# Margin comments on the symmetric permittivity of a porous film

**Conventions.** All permittivities are relative and static, so $\mathbf D=\varepsilon_0 k\mathbf E$ in a region of permittivity $k$. The skeleton has $k_m>1$ and the air in the pores has permittivity 1. The porosity $p$ is the volume fraction of air, with $0<p<1$, and the skeleton fills the fraction $1-p$. Both materials are linear and isotropic, and there is no free charge in the film.

**Model.** Skeleton and air are both treated as spherical grains. Each grain is taken to sit in a uniform medium whose permittivity $k>0$ is that of the whole film. A uniform field $E_0$ along $z$ acts in this medium far from the grain. The value of $k$ that agrees with the averages over the grains is called $k_\text{eff}$.

## Comment 1. On "the field inside a grain is uniform"

**Problem.** A sphere of radius $a$ and permittivity $k_i>0$ lies in a medium of permittivity $k$ with far field $E_0$. Find the field inside, and show that the radius drops out of it.

**Solution.** Without free charge the potential obeys Laplace's equation in each region. The far potential is $-E_0r\cos\theta$, so try the solutions with the same angular dependence:

$$\phi_\text{in}=-A\,r\cos\theta,\qquad \phi_\text{out}=-E_0\,r\cos\theta+\frac{B\cos\theta}{r^2}.$$

The inner part has no $1/r^2$ term because the potential must stay finite at the centre. Two conditions hold at $r=a$.

Continuity of the potential, which also makes the tangential field continuous, gives

$$B=(E_0-A)\,a^3 .$$

Continuity of the normal component of $\mathbf D$ gives

$$k_iA=k\left(E_0+\frac{2B}{a^3}\right)=k\,(3E_0-2A).$$

Solving the second line for $A$ and putting the result into the first,

$$A=\frac{3k}{k_i+2k}\,E_0,\qquad B=a^3\,\frac{k_i-k}{k_i+2k}\,E_0 .$$

All conditions are met. By the uniqueness theorem for electrostatics with positive permittivities and a prescribed far field, this is the solution, up to a constant in the potential.

The inner potential is $-Az$, so the inner field is uniform, points along $z$ and has the size $A$. The radius has cancelled from $A$. Grains of one material therefore carry the same field whatever their sizes, and a volume fraction is all that the averages need to know about them.

## Comment 2. On "the polarisations must cancel"

**Problem.** Self-consistency can be stated in three ways: the mean grain field equals $E_0$; the mean displacement equals $\varepsilon_0kE_0$; or the ratio of mean displacement to mean field equals $\varepsilon_0k$. Show that all three lead to the same condition.

**Solution.** Let the material $i$ fill the fraction $f_i$, with $\sum_i f_i=1$. Define

$$\beta_i=\frac{k_i-k}{k_i+2k},\qquad S=\sum_i f_i\beta_i .$$

The field factor of Comment 1 can be written with $\beta_i$ in two ways:

$$\frac{3k}{k_i+2k}=1-\beta_i,\qquad \frac{3k\,k_i}{k_i+2k}=k\,(1+2\beta_i).$$

Each follows by putting the right side over the denominator $k_i+2k$. Since the field in a grain is uniform, the averages over all grains are

$$\langle E\rangle=E_0\,(1-S),\qquad \langle D\rangle=\varepsilon_0kE_0\,(1+2S).$$

The first statement requires $1-S=1$, and the second requires $1+2S=1$. Each gives $S=0$. For the third, note that $1-S$ is a sum of positive terms, so the division is allowed:

$$\frac{\langle D\rangle}{\varepsilon_0\langle E\rangle}=k\,\frac{1+2S}{1-S}.$$

This equals $k$ when $1+2S=1-S$, hence again when $S=0$. The three statements are equivalent.

The name "cancelling polarisations" comes from the coefficient $B$ of Comment 1, which measures the dipole field that a grain adds outside itself. If there are $n_i$ grains of radius $a_i$ per unit volume, then $f_i=\tfrac{4\pi}{3}a_i^3n_i$, and the sum of the dipole coefficients per unit volume is

$$\sum_i n_iB_i=\frac{3E_0}{4\pi}\,S .$$

At $S=0$ the added dipoles sum to zero. For skeleton and air the condition reads

$$(1-p)\,\frac{k_m-k}{k_m+2k}+p\,\frac{1-k}{1+2k}=0 .$$

## Comment 3. On "which is a quadratic equation"

**Problem.** Clear the fractions in the last condition and collect the powers of $k$.

**Solution.** Multiply by $(k_m+2k)(1+2k)$. This factor is positive for $k>0$, so no positive solution is gained or lost:

$$(1-p)(k_m-k)(1+2k)+p\,(1-k)(k_m+2k)=0 .$$

The two products are

$$(k_m-k)(1+2k)=k_m+(2k_m-1)\,k-2k^2,$$

$$(1-k)(k_m+2k)=k_m+(2-k_m)\,k-2k^2 .$$

The constant term and the square are the same in both, so their weights $1-p$ and $p$ add to one. The porosity survives in the linear term alone, whose coefficient is

$$b=(1-p)(2k_m-1)+p\,(2-k_m)=(2-3p)\,k_m+3p-1 .$$

After a change of sign the condition becomes

$$q(k)\equiv 2k^2-b\,k-k_m=0 .$$

The coefficient $b$ has a second form that will be useful. With the volume average $\bar k=(1-p)k_m+p$,

$$b=3\bar k-k_m-1 .$$

Inserting $\bar k$ returns the earlier expression.

## Comment 4. On "taking the positive root"

**Problem.** Show that there is one positive root for every porosity, even where $b$ is negative, and that it lies between the permittivities of air and skeleton.

**Solution.** The roots of $q$ are

$$k_\pm=\frac{b\pm\sqrt{b^2+8k_m}}{4}.$$

Their product is $-k_m/2$, which is negative, so one root is positive and the other negative. Because $\sqrt{b^2+8k_m}>|b|$, the plus sign gives the positive root whatever the sign of $b$. The model assumed $k>0$ for the surrounding medium, so

$$\boxed{k_\text{eff}=\frac{b+\sqrt{b^2+8k_m}}{4},\qquad b=(2-3p)\,k_m+3p-1}$$

The parabola $q$ opens upwards and has a single positive zero. This gives a test for any positive number $x$: if $q(x)<0$ then $x<k_\text{eff}$, and if $q(x)>0$ then $x>k_\text{eff}$. Apply it to the two pure materials:

$$q(1)=-3(1-p)(k_m-1)<0,\qquad q(k_m)=3p\,k_m(k_m-1)>0 .$$

Hence $1<k_\text{eff}<k_m$.

Comment 1 then orders the fields. In a skeleton grain the factor $3k_\text{eff}/(k_m+2k_\text{eff})$ is below one, because $k_m>k_\text{eff}$. In an air grain the factor $3k_\text{eff}/(1+2k_\text{eff})$ is above one, because $k_\text{eff}>1$.

## Comment 5. On the word "symmetric"

**Problem.** The boxed formula does not look symmetric in skeleton and air. Find the exchange of materials that it respects.

**Solution.** The apparent asymmetry comes from setting the permittivity of air to 1. The condition $S=0$ contains ratios of permittivities, so dividing every permittivity by the same number leaves it valid. Divide by $k_m$. The skeleton now has the value 1 and the fraction $1-p$, the air has the value $1/k_m$ and the fraction $p$, and the film has the value $k_\text{eff}/k_m$.

This is the original problem with the roles exchanged: the material of value 1 fills the fraction $1-p$, and the other has the value $1/k_m$. Therefore

$$k_\text{eff}(k_m,p)=k_m\,k_\text{eff}\!\left(\frac1{k_m},\,1-p\right).$$

The formula confirms this directly. Under the exchange, $b$ becomes

$$\frac{2-3(1-p)}{k_m}+3(1-p)-1=\frac{3p-1}{k_m}+2-3p=\frac{b}{k_m},$$

and the square root becomes $\sqrt{b^2/k_m^2+8/k_m}=\sqrt{b^2+8k_m}\,/k_m$. The factor $k_m$ in front restores the original value. Neither material plays the part of a host.

## Comment 6. On "the permittivity falls with porosity"

**Problem.** Prove the fall, find the slope, and compare its values at both ends with the result for isolated spheres.

**Solution.** The condition is linear in $p$, so it is easier to solve for the porosity than for the permittivity. From $q(k)=0$ one has $b=2k-k_m/k$. Inserting $b=2k_m-1-3p(k_m-1)$ gives

$$p=\frac{(k_m-k)(1+2k)}{3k\,(k_m-1)} .$$

Differentiation yields

$$\frac{dp}{dk}=-\frac{k_m+2k^2}{3(k_m-1)\,k^2}<0,\qquad
\frac{dk_\text{eff}}{dp}=-\frac{3(k_m-1)\,k_\text{eff}^2}{k_m+2k_\text{eff}^2}<0 .$$

The permittivity falls strictly as air is added. At the two ends, where $k_\text{eff}=k_m$ and $k_\text{eff}=1$, the slopes are

$$\left.\frac{dk_\text{eff}}{dp}\right|_{p=0}=-\frac{3k_m(k_m-1)}{2k_m+1},\qquad
\left.\frac{dk_\text{eff}}{dp}\right|_{p=1}=-\frac{3(k_m-1)}{k_m+2}.$$

Now take a few isolated pores in solid skeleton. The quantity $D-\varepsilon_0k_mE$ vanishes in the skeleton and differs from zero in the pores. By Comment 1 with $k=k_m$ and $k_i=1$, its average to first order in $p$ is

$$\varepsilon_0\,p\,(1-k_m)\,\frac{3k_m}{1+2k_m}\,E_0 .$$

To this order the average also equals $\varepsilon_0(k_\text{eff}-k_m)E_0$, which reproduces the slope at $p=0$. The same argument for isolated skeleton grains in air gives $k_\text{eff}-1=3(1-p)(k_m-1)/(k_m+2)$ to first order in $1-p$, which reproduces the slope at $p=1$.

The inverse formula also answers a design question of the model: which porosity halves the permittivity of the skeleton? Setting $k=k_m/2$ gives

$$p_{1/2}=\frac{k_m+1}{3(k_m-1)},$$

which is below one when $k_m>2$.

## Comment 7. On "the result lies between the layered limits"

**Problem.** Compare $k_\text{eff}$ with two films of the same composition made of flat layers, one with the layers along the field and one with the layers across it.

**Solution.** With layers along the field, $E$ is the same in both materials and $D$ is averaged:

$$k_\parallel=(1-p)k_m+p=\bar k .$$

With layers across the field, $D$ is the same in both materials and $E$ is averaged:

$$\frac1{k_\perp}=\frac{1-p}{k_m}+p,\qquad k_\perp=\frac{k_m}{s},\qquad s=1+p\,(k_m-1).$$

Use the sign test of Comment 4. With $b=3\bar k-k_m-1$,

$$q(k_\parallel)=-\bar k^2+(k_m+1)\bar k-k_m=(\bar k-1)(k_m-\bar k)=p(1-p)(k_m-1)^2>0 .$$

For the other film, note that $\bar k=k_m+1-s$, so $b=2k_m+2-3s$ and

$$q(k_\perp)=\frac{2k_m}{s^2}\,(s-1)(s-k_m)=-\frac{2k_m\,p(1-p)(k_m-1)^2}{s^2}<0 .$$

Hence $k_\perp<k_\text{eff}<k_\parallel$ for every porosity between zero and one. A computed value outside this interval reveals an algebraic slip.

## Comment 8. On "the skeleton loses its grip at two thirds porosity"

**Problem.** Let $k_m$ grow without bound at fixed $p$. Show that the behaviour of $k_\text{eff}$ changes at $p=2/3$.

**Solution.** For large $k_m$ the ratio $b/k_m$ tends to $2-3p$, and $8k_m/k_m^2$ tends to zero. The boxed formula then gives

$$\frac{k_\text{eff}}{k_m}\to\frac{(2-3p)+|2-3p|}{4}.$$

For $p<2/3$ this is $1-\tfrac32p$, so the film's permittivity grows in proportion to that of the skeleton.

For $p>2/3$ the limit of the ratio is zero, and the leading terms of the numerator cancel. Multiply numerator and denominator by $\sqrt{b^2+8k_m}-b$ to avoid the cancellation:

$$k_\text{eff}=\frac{2k_m}{\sqrt{b^2+8k_m}-b}\;\to\;\frac{1}{3p-2}.$$

The film's permittivity now stays finite however large $k_m$ becomes. At $p=2/3$ itself, $b=1$ and

$$k_\text{eff}=\frac{1+\sqrt{1+8k_m}}{4},\qquad \frac{k_\text{eff}}{\sqrt{k_m}}\to\frac1{\sqrt2}.$$

The change occurs where the factor $2-3p$ in front of $k_m$ passes through zero, that is, at a skeleton fraction of one third.

## Comment 9. On "insert the numbers"

**Problem.** A model film of porous alumina has the given skeleton permittivity $k_m=$ 9 and the given porosity $p=$ 0.4. Find its permittivity, check it through the grain fields and the layered limits, and find how it responds to small changes of $p$ and $k_m$.

**Solution.** *Permittivity.* The linear coefficient is $b=$ 7.40, and the square root is $\sqrt{b^2+8k_m}=$ 11.26. Hence

$k_\text{eff}=$ **4.66**.

The rejected root is −0.965.

*Grain fields.* Comment 1 gives the field in each kind of grain, and the fractions give the averages:

| grain | fraction | $E/E_0$ | $D/(\varepsilon_0E_0)$ |
|---|---|---|---|
| skeleton | 0.600 | 0.763 | 6.87 |
| air | 0.4 | 1.35 | 1.35 |
| average | 1 | 1 | 4.66 |

The mean field equals $E_0$, and the mean displacement returns $k_\text{eff}$. Both forms of self-consistency from Comment 2 are satisfied.

*Layered limits.* The same composition in layers gives $k_\perp=$ 2.14 and $k_\parallel=$ 5.80. The result lies between them, as Comment 7 requires.

The curve of $k_\text{eff}$ starts out closer to $k_\parallel$ at small porosity and ends closer to $k_\perp$ at large porosity, staying between the two throughout. All three permittivities are plotted against $p$ at the fixed skeleton permittivity $k_m=$ 9, and the vertical line marks the given porosity $p=$ 0.4.

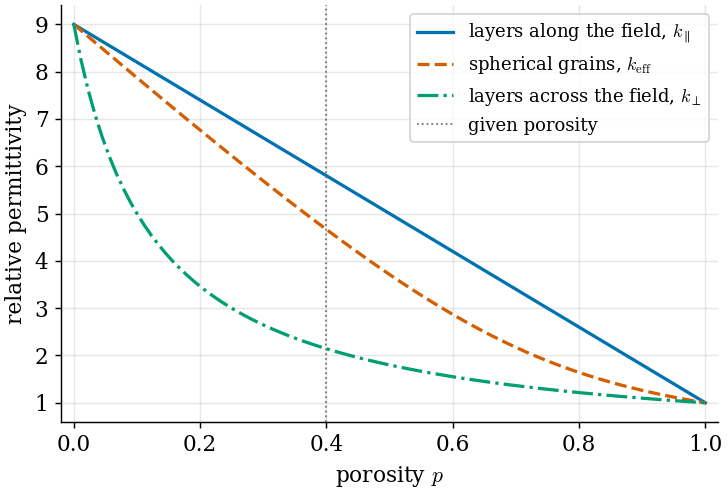

*Response to porosity.* The slope of Comment 6 is $dk_\text{eff}/dp=$ −9.94. To first order, one percentage point of added porosity changes the permittivity by −0.0994.

*Response to the skeleton.* Differentiate $q(k_\text{eff})=0$ with respect to $k_m$ at fixed $p$, and use $4k_\text{eff}-b=\sqrt{b^2+8k_m}$:

$$\frac{\partial k_\text{eff}}{\partial k_m}=\frac{1+(2-3p)\,k_\text{eff}}{\sqrt{b^2+8k_m}} .$$

Here the derivative is 0.420, so a small error in the skeleton permittivity enters the film's permittivity multiplied by this factor.

*Effect on capacitance.* Let a set of conductors be surrounded by the film wherever their field reaches. At fixed geometry the capacitance is proportional to the permittivity, so replacing solid skeleton by the porous film multiplies it by $k_\text{eff}/k_m=$ 0.518. The halving porosity of Comment 6 is $p_{1/2}=$ 0.417. The given porosity is smaller, so the model film keeps more than half of the capacitance of the solid skeleton.